The second virial coefficient of a square-well gas and its response to changes

Consider identical molecules in a volume V at temperature T. Their translation is classical, their internal states are independent of their positions, and their potential energy is a sum of spherically symmetric pair terms u(r) with a hard core and a finite range. We treat the gas phase in the limit of large V, to first order in the number density ρ = N/V. Boltzmann's constant is k, and virial coefficients are given per molecule.

From the configuration integral to B₂

The configuration integral of n molecules and the grand partition function are

Qₙ = ∫ exp[−Σ u(rᵢⱼ)/kT] d³r₁…d³rₙ,  Ξ = Σₙ zⁿQₙ/n!,

where the sum in the exponent runs over pairs and Q₀ = 1. The activity is z = q exp(μ/kT)/Λ³, with q the internal partition function, μ the chemical potential and Λ the thermal wavelength. Define the Mayer function f(r) = exp[−u(r)/kT] − 1 and J = ½∫f d³r. Then Q₁ = V and Q₂ = V² + 2VJ, apart from a wall term whose ratio to V vanishes in the limit. The terms in V² cancel in ln Ξ = pV/kT, leaving

p/kT = z + Jz² + …,  ρ = z ∂(p/kT)/∂z = z + 2Jz² + …

Inverting the second series gives z = ρ − 2Jρ² + …, and substitution in the first gives, to first order in density,

pV/NkT = 1 + B₂ρ,  B₂ = −J = −2π ∫₀^∞ [exp(−u/kT) − 1] r² dr.  (1)

Equation (1) contains a sign rule: at fixed T, raising u over any interval of r raises B₂.

For hard spheres of diameter σ, f = −1 for r < σ and f = 0 beyond, so B₂ equals

b₀ = 2πσ³/3.

The square well adds u = −ε for σ < r < λσ, with ε > 0 and λ > 1. Write x = ε/kT and g = λ³ − 1. In the well f = eˣ − 1, and (1) becomes

B₂ = b₀[1 − (λ³ − 1)(eˣ − 1)] = b₀ − A,  A = b₀g(eˣ − 1).  (2)

As T rises, the attractive term A falls monotonically from infinity to zero. Hence B₂ has a single zero, the Boyle temperature:

kT_B = ε/x_B,  x_B = ln[λ³/(λ³ − 1)].  (3)

Below T_B the coefficient is negative, and above T_B it is positive.

The question

As a model for the process gas sulfur hexafluoride, take a spherical molecule with a narrow well and the assumed parameters σ = 0.5 nm, λ = 1.25 and ε/k = 400 K. All numbers below belong to this model. The well width in units of σ is w = λ − 1 = 0.25. At T = 300 K, equations (2) and (3) give b₀ = 0.262 nm³, A = 0.697 nm³, B₂ = −0.435 nm³ and T_B = 558 K.

How do B₂ and T_B respond when one of the following is raised by the fraction δ = 0.1?

(a) The temperature.
(b) The well depth ε.
(c) The width w, at fixed σ and ε.
(d) The diameter σ, at fixed λ and ε.
(e) The diameter σ, at fixed outer radius R = λσ and fixed ε.
(f) The width w, at fixed σ, with ε adjusted to preserve T_B.

Prediction by reasoning

For a changed quantity y, define the response S = y dB₂/dy under the stated constraint. To first order in δ, the change is ΔB₂ = Sδ.

(a) Heating leaves the core term unchanged and reduces the Boltzmann factor in the well, so B₂ rises. The potential is unchanged, and so is T_B. Since x varies as 1/T,

S_a = b₀gxeˣ = A h(x),  h(x) = x/(1 − e⁻ˣ).

The function h tends to 1 as x → 0 and increases with x, because its derivative e⁻ˣ(eˣ − 1 − x)/(1 − e⁻ˣ)² is positive. To first order, A therefore falls by a larger fraction than T rises, here by the factor h = 1.81.

(b) Deepening the well lowers u, so B₂ falls. Depth and temperature enter through their ratio, which gives S_b = −S_a. By (3), T_B rises in proportion to ε.

(c) Widening the well lowers u in a shell at its outer edge, so B₂ falls. Since A is proportional to g,

S_c = −3Aλ²w/g = −A · 3λ²/(λ² + λ + 1).

The factor multiplying −A tends to 1 as the well narrows, and here it is 1.23. This is smaller than h(x), so widening has less effect on the model gas than deepening by the same fraction. From dx_B/dλ = −3/(λg), the Boyle temperature rises with the logarithmic slope

κ = d ln T_B/d ln w = 3w/(λg x_B) = 0.877.

(d) Enlarging σ at fixed λ magnifies core and well together. Both terms of (2) scale as σ³, so S_d = 3B₂ and T_B is unchanged. The model gas is below its Boyle temperature, so larger molecules make B₂ more negative.

(e) Enlarging σ at fixed R replaces the inner part of the well by hard core. This raises u, so B₂ rises at any temperature. For σ < R, equation (2) can be written

B₂ = (2π/3)[σ³eˣ − R³(eˣ − 1)],  (4)

which gives S_e = 3b₀eˣ. The factor eˣ appears because f in the converted shell drops from eˣ − 1 to −1. As λ = R/σ decreases, T_B falls, with d ln T_B/d ln σ = −3/(g x_B) = −4.39.

(f) Preserving T_B while widening the well requires a shallower well, with d ln ε = −κ d ln w. The two effects compete, and S_f = S_c − κS_b. Equation (3) gives h(x_B) = λ³x_B, so that S_c = −κA h(x_B) and

S_f = κA[h(x) − h(x_B)].

Below T_B we have x > x_B, and since h increases, S_f is positive. The loss of depth then outweighs the gain in width, reversing the sign found in (c). Above T_B, S_f is negative.

Calculation

The table compares the prediction Sδ with the finite change ΔB₂, obtained by inserting the new parameters in (2) and (3). In case (f) the adjusted depth is ε/k = 367 K.

Case | Sδ (nm³) | ΔB₂ (nm³) | New B₂ (nm³) | New T_B (K)
(a) | 0.126 | 0.108 | −0.327 | 558
(b) | −0.126 | −0.135 | −0.570 | 613
(c) | −0.0857 | −0.0874 | −0.523 | 607
(d) | −0.131 | −0.144 | −0.579 | 558
(e) | 0.298 | 0.329 | −0.107 | 350
(f) | 0.0250 | 0.0228 | −0.413 | 558

All six signs agree with the predictions. In magnitude, (e) is the largest change and (f) the smallest.

The departures from Sδ in (a) to (c) follow from the second derivatives

∂²B₂/∂T² = −b₀gx(x + 2)eˣ/T²,
∂²B₂/∂ε² = −b₀geˣ/(kT)²,
∂²B₂/∂w² = −6b₀λ(eˣ − 1).

Each is negative, so B₂ lies below its tangent: the rise in (a) is smaller than predicted, and the falls in (b) and (c) are larger. In (d) and (e), B₂ is linear in σ³, so the finite change is Sδ multiplied by 1 + δ + δ²/3 = 1.10.

By (1), the compressibility factor pV/NkT changes by ρΔB₂ at fixed density. At ρ = 10¹⁹ cm⁻³ it starts at 0.9956. The same increase of diameter lowers it to 0.9942 in case (d) and raises it to 0.9989 in case (e).

Scaling as in (d) multiplies B₂ by a positive number and cannot reverse its sign. Growth of the core as in (e) can: equation (4) vanishes at σ = R(1 − e⁻ˣ)^(1/3). For the model gas this is an increase in diameter of 12.9 %, which brings the Boyle temperature down to the working temperature of 300 K.

The same increase of diameter steepens the curve of B₂ against T about its zero in case (d), but lifts the whole curve in case (e). The figure compares both with the model gas, for σ raised from 0.5 nm to 0.55 nm at fixed ε/k = 400 K. Curve (d) crosses that of the model gas at their common Boyle temperature of 558 K, while curve (e) already passes through zero at 350 K.

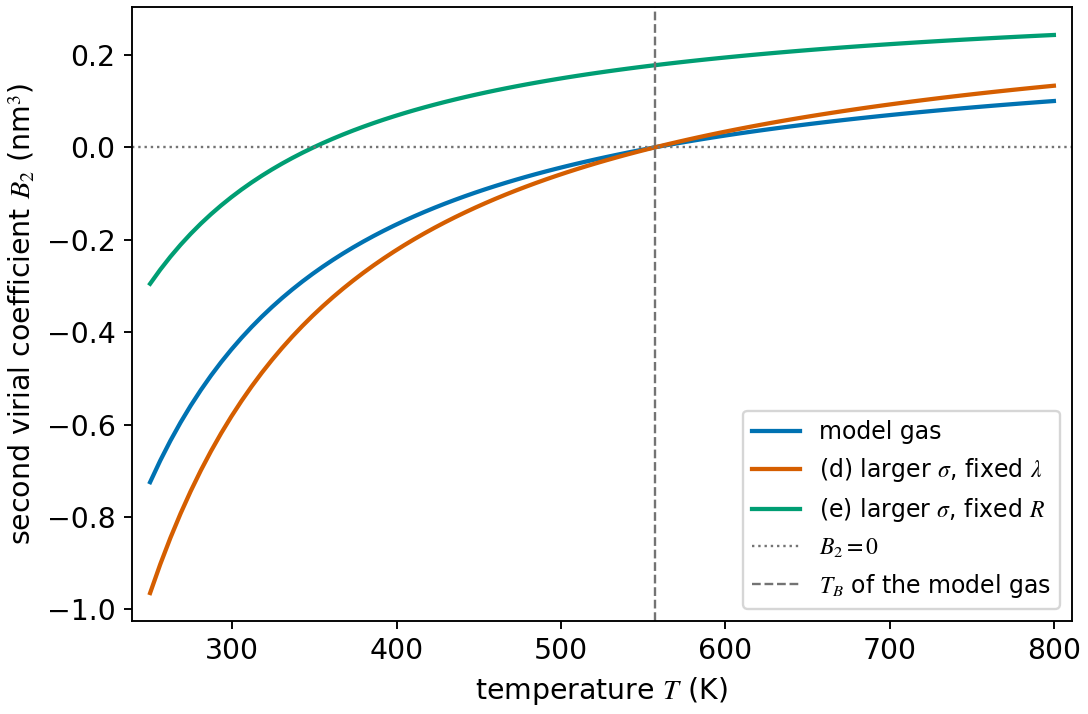

